THE EXTRAPOTENTIAL TERM OF A DEGENERATE BEND: LIMITS AND SCALING

1. The operator

Let coordinates q_i describe a motion with classical kinetic energy ½ g_ij q̇_i q̇_j. Repeated indices are summed, and the masses sit inside g_ij. Write g = det g_ij, G_ij for the inverse matrix of g_ij, ∂_i = ∂/∂q_i and p_i = −iħ∂_i. A derivative acts on everything to its right unless brackets confine it.

A wavefunction Ψ normalised with the volume element √g dq₁dq₂… has the kinetic operator

T_Ψ = −(ħ²/2) g^(−1/2) ∂_i g^(1/2) G_ij ∂_j.

This Laplace–Beltrami form is the premise of the whole text. Now define Φ = g^(1/4) Ψ. Then |Φ|² is normalised with the plain element dq₁dq₂…, which is called unit weight. The operator on Φ is g^(1/4) T_Ψ g^(−1/4), or

T = ½ g^(−1/4) p_i g^(1/2) G_ij p_j g^(−1/4).

Stop and predict: if the factors of g are moved out of the way, does a first-derivative term survive?

Put s = g^(1/4) and let the operator act on Φ:

s⁻¹ ∂_i [s² G_ij ∂_j (s⁻¹Φ)] = s⁻¹ ∂_i [s G_ij ∂_jΦ − G_ij (∂_j s) Φ].

The outer derivative gives two first-derivative terms, s⁻¹(∂_i s)G_ij ∂_jΦ and −s⁻¹G_ij(∂_j s)∂_iΦ. They cancel because G_ij is symmetric. What remains is

T = ½ p_i G_ij p_j + V′, with V′ = (ħ²/2) s⁻¹ ∂_i(G_ij ∂_j s).

Since ∂_j s = ¼ s ∂_j ln g, this becomes

V′ = (ħ²/8) ∂_i(G_ij ∂_j ln g) + (ħ²/32) G_ij (∂_i ln g)(∂_j ln g),

where the derivatives in V′ act inside V′ alone. V′ is the extrapotential term.

2. The bend in polar coordinates

Model the bend of CO₂ by transverse displacements. The carbon atom is displaced by a two-dimensional vector of length r relative to the midpoint of the two oxygen atoms, which move together, and the centre of mass is fixed. The atomic displacements are then 2m_O r/(m_C + 2m_O) for carbon and −m_C r/(m_C + 2m_O) for each oxygen. Inserting their velocities gives the kinetic energy of one particle with

μ = 2m_O m_C/(m_C + 2m_O).

Let ρ = √μ r be the mass-weighted radius and χ the polar angle. The metric is g_ρρ = 1, g_χχ = ρ², so g = ρ² and s = √ρ.

Stop and predict: what are the sign and the power of ρ in V′?

Two derivatives of √ρ give −¼ρ^(−3/2), and division by √ρ leaves −1/(4ρ²). Hence

V′ = −ħ²/(8ρ²) = −ħ²/(8μr²).

In Cartesian displacements g is constant and V′ = 0. The term therefore belongs to the choice of coordinates and weight, and the same motion can be described with or without it.

3. Dimensional analysis

Suppose that ħ, μ and r are the available quantities. An energy ħ^α μ^β r^γ must satisfy α + β = 1 for mass, 2α + γ = 2 for length and α = 2 for time. So β = −1 and γ = −2. Dimensions fix ħ²/(μr²), and the metric supplies the factor −1/8.

The general formula shows the same scaling. Multiply every g_ij by a constant C. The derivatives of ln g stay as they are, G_ij is divided by C, and so is V′.

Now add a harmonic potential V = ½kr² with k = μω². A length appears:

r₀ = √(ħ/(μω)) = [ħ²/(μk)]^(1/4).

With x = r/r₀ and energies in units of ħω,

V = x²/2, V′ = −1/(8x²).

For numbers, use the masses m_C = 12 amu and m_O = 15.995 amu, and an assumed harmonic wavenumber of 650 cm⁻¹. All energies and lengths below are results of this model. They are μ = 8.73 amu and r₀ = 0.0771 Å. At r = r₀ the extrapotential term is −81.3 cm⁻¹.

4. Small and large radius

Stop and predict: at what radius do V′ and V have equal magnitude?

Their ratio is |V′|/V = 1/(4x⁴). It equals 1 at x = 1/√2, or r = 0.0545 Å. The sum of the two terms is

small x: V + V′ = −[1/(8x²)](1 − 4x⁴),
large x: V + V′ = (x²/2)[1 − 1/(4x⁴)].

The brackets are the full corrections for these two terms. The fourth power makes the crossover steep:

x = 1/2: |V′|/V = 4
x = 1: |V′|/V = 0.250
x = 2: |V′|/V = 0.0156

At fixed r the ratio is ħ²/(4μkr⁴). It vanishes as ħ² when ħ → 0 and falls as 1/μ or 1/k when the mass or the force constant grows.

The angular factor exp(iℓχ), with integer ℓ, adds ℓ²/(2x²). Together with V′ this makes

(ℓ² − ¼)/(2x²).

The combined term attracts for ℓ = 0 and repels for |ℓ| ≥ 1. Its magnitude equals that of V at x = |ℓ² − ¼|^(1/4). For ℓ = 0 this returns x = 1/√2, and for large |ℓ| it approaches √|ℓ|.

5. What the term is worth in the levels

To measure the effect, let a fraction δ of V′ be missing, with 0 ≤ δ ≤ 1. The correct operator has δ = 0, and δ = 1 drops the term. The radial equation is

−½Φ″ + [(λ² − ¼)/(2x²) + x²/2]Φ = εΦ, λ = √(ℓ² + δ/4),

with ε the energy in units of ħω. Near x = 0 the possible powers are x^(½+λ) and x^(½−λ). Take the first as the boundary condition. For λ = 0 the second solution is √x ln x, which is excluded because Ψ = Φ/√ρ, up to a constant, must stay bounded.

Insert Φ = x^(λ+½) exp(−x²/2) f(z) with z = x²:

z f″ + (λ + 1 − z) f′ + ½(ε − λ − 1) f = 0.

The coefficients of a power series for f obey

a_(m+1)/a_m = [m − ½(ε − λ − 1)]/[(m + 1)(m + 1 + λ)].

If the series does not end, this ratio approaches 1/m, f grows like exp(z) up to a power, and Φ cannot be normalised. The series must end at some m = n = 0, 1, 2, …, which gives

ε = 2n + 1 + λ.

For δ = 0 this is ε = v + 1 with v = 2n + |ℓ|. The missing fraction δ raises each level by

S = √(ℓ² + δ/4) − |ℓ|.

Stop and predict: with the whole term dropped, is the damage greatest for small or for large |ℓ|?

For |ℓ| ≥ 1 expand the square root:

S = [δ/(8|ℓ|)] [1 − δ/(16ℓ²) + …].

For ℓ = 0 there is no such expansion, and S = √δ/2. With δ = 1 the model gives:

ℓ = 0: S = 0.500 ħω, or 325 cm⁻¹
|ℓ| = 1: S = 0.118 ħω, leading term 0.125 ħω
|ℓ| = 2: S = 0.0616 ħω, leading term 0.0625 ħω
|ℓ| = 5: S = 0.0249 ħω, leading term 0.0250 ħω

S decreases with |ℓ|, since S = (δ/4)/[√(ℓ² + δ/4) + |ℓ|].

The shifts change level spacings. Dropping V′ moves the interval from the ground level to the first level with |ℓ| = 1 from ħω to (√5 − 1)/2 ħω, which is 402 cm⁻¹ instead of 650 cm⁻¹. The levels with v = 2 and ℓ = 0 or |ℓ| = 2 coincide for δ = 0. With δ = 1 they are split by 285 cm⁻¹, with ℓ = 0 above. Intervals between levels of equal |ℓ| remain 2ħω per step of n, because S does not contain n.

6. Small missing fraction: two different laws

Stop and predict: if δ is reduced a hundredfold, by what factor does the error of the ℓ = 0 level fall?

It falls tenfold, because S = √δ/2. For |ℓ| ≥ 1 the leading error falls a hundredfold. At δ = 0.01 the ℓ = 0 level is still 32.5 cm⁻¹ too high, while the |ℓ| = 1 level is 0.812 cm⁻¹ too high.

The two terms under the root in S are equal where δ/4 = ℓ², or δ = 4ℓ². For |ℓ| ≥ 1 this lies at δ ≥ 4, outside the interval from 0 to 1. For ℓ = 0 it lies at δ = 0, so the square-root law holds throughout.

Reducing the missing fraction δ lowers the level error S by two different laws, plotted here on logarithmic axes for |ℓ| = 0, 1 and 2, each at any fixed n. The line for ℓ = 0 has half the slope of the other two, which run almost parallel. The gap between it and them therefore widens as δ falls.

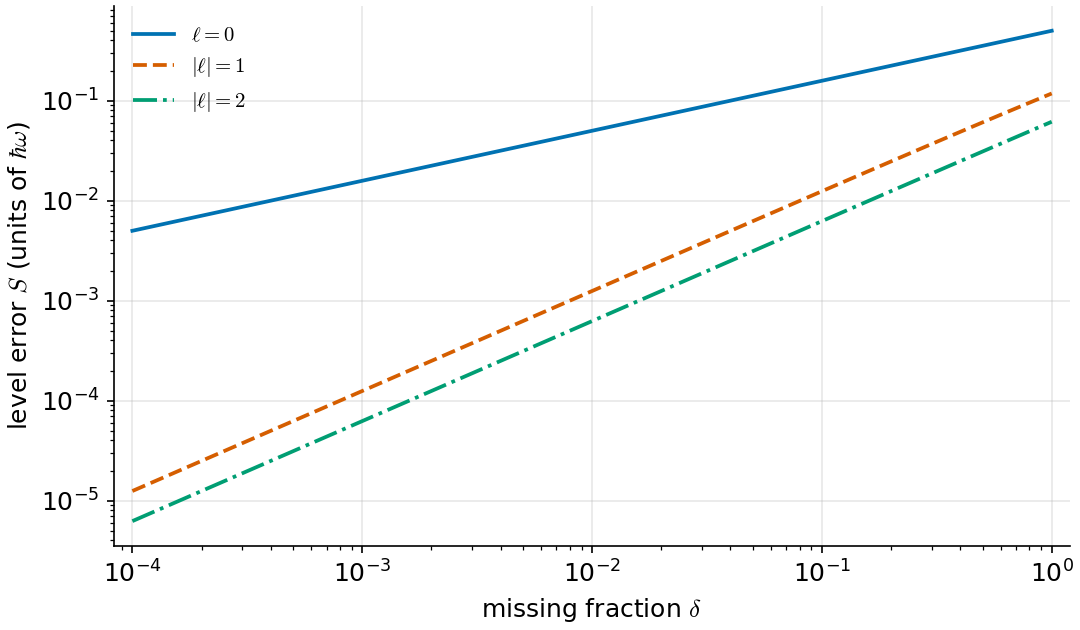

First-order perturbation theory shows the reason. For n = 0 and |ℓ| ≥ 1 the correct radial density is proportional to x^(2|ℓ|+1) exp(−x²), so the mean of 1/x² is 1/|ℓ|. The perturbation δ/(8x²) then gives δ/(8|ℓ|), the leading term of S.

For n = ℓ = 0 the normalised density is 2x exp(−x²). Count the contribution to the mean of |V′| from x > b:

⅛ ∫ from b to ∞ of (2/x) exp(−x²) dx = ⅛[−2 ln b − γ + b² + …],

where γ is Euler's constant. At b = 0.1 the value is 0.505 ħω. It grows without bound as b → 0, so first-order theory has no finite answer, in accord with the infinite slope of √δ/2 at δ = 0.

The total energy stays finite. For the ground function Φ ∝ √x exp(−x²/2),

−½Φ″/Φ = 1/(8x²) + 1 − x²/2.

Adding V′ = −1/(8x²) and V = x²/2 leaves 1 at every x > 0. The singular parts cancel point by point.

7. Changing the radial coordinate

Use q = ρ₀(ρ/ρ₀)^κ instead of ρ, with κ > 0 and ρ₀ = √μ r₀, and give Φ unit weight in q and χ.

Stop and predict: can the power ρ^(−2) change?

The volume element gives √g = ρ dρ/dq, so s is proportional to ρ^(1−κ/2). Since G_qq = (dq/dρ)²,

V′ = (ħ²/2) s⁻¹ (dρ/dq) ∂_ρ[(dq/dρ) ∂_ρ s].

With dq/dρ proportional to ρ^(κ−1), the bracket is proportional to (1 − κ/2)ρ^(κ/2−1). Its derivative supplies a factor κ/2 − 1, and the remaining powers combine to ρ^(−2):

V′ = −(2 − κ)² ħ²/(8ρ²).

The power survives and the coefficient changes. Its regimes are

κ → 0: V′ = −[ħ²/(2ρ²)](1 − κ + …),
κ = 1: V′ = −ħ²/(8ρ²),
κ near 2: V′ vanishes quadratically in κ − 2,
κ → ∞: V′ = −[κ²ħ²/(8ρ²)](1 − 4/κ + …).

The leading forms for small and large κ are equal at κ = 2, where the cross term −4κ in (2 − κ)² cancels their sum. The crossover with the harmonic potential moves to x = √(|2 − κ|/2).

At κ = 2 the extrapotential term is zero, but G_qq = 4q/ρ₀ now varies and vanishes at the origin. The physics of the origin has moved from V′ into ½p_q G_qq p_q.

8. A curved bend

The plane has no length of its own. To add one, let the particle of mass μ move on a sphere of radius R, at polar angle θ from the linear configuration and at arc length r = Rθ. This is an assumed model of curvature. In the coordinates θ and χ, g_θθ = μR² and g_χχ = μR² sin²θ, so s is proportional to √(sin θ) and

V′ = −[ħ²/(8μR²)](1 + 1/sin²θ).

Stop and predict: what is the first correction to the planar result as θ → 0?

Use 1/sin²θ = 1/θ² + 1/3 + …:

V′ = −[ħ²/(8μr²)][1 + (4/3)(r/R)² + …].

The correction starts as the constant energy −ħ²/(6μR²). For an assumed R = 1.2 Å this is −0.447 cm⁻¹, and at r = r₀ the relative correction is 0.00550.

The correction to V′ equals the planar term when 1 + 1/sin²θ = 2/θ². The root is θ = 0.849 rad, or r = 1.02 Å. The two-term expansion puts it at θ = √3/2 = 0.866 rad. At θ = π/2 the value is −ħ²/(4μR²), a factor π²/2 times the planar formula at the same arc length.

9. Mass scaling

Stop and predict: replace the carbon mass by 13.003 amu at fixed k. Which changes by the largest factor: V′ at fixed r, the level error S in energy units, or r₀?

The three scale as μ^(−1), μ^(−1/2) and μ^(−1/4). The ratios of new to old values are

V′ at fixed r: 0.9439
S in energy units: 0.9715
r₀: 0.9857

The first changes most. At fixed x, however, V′ = −ħω/(8x²) follows the second law, because r itself then shrinks with r₀. A mass scaling of the extrapotential term is defined once the quantity held fixed has been named.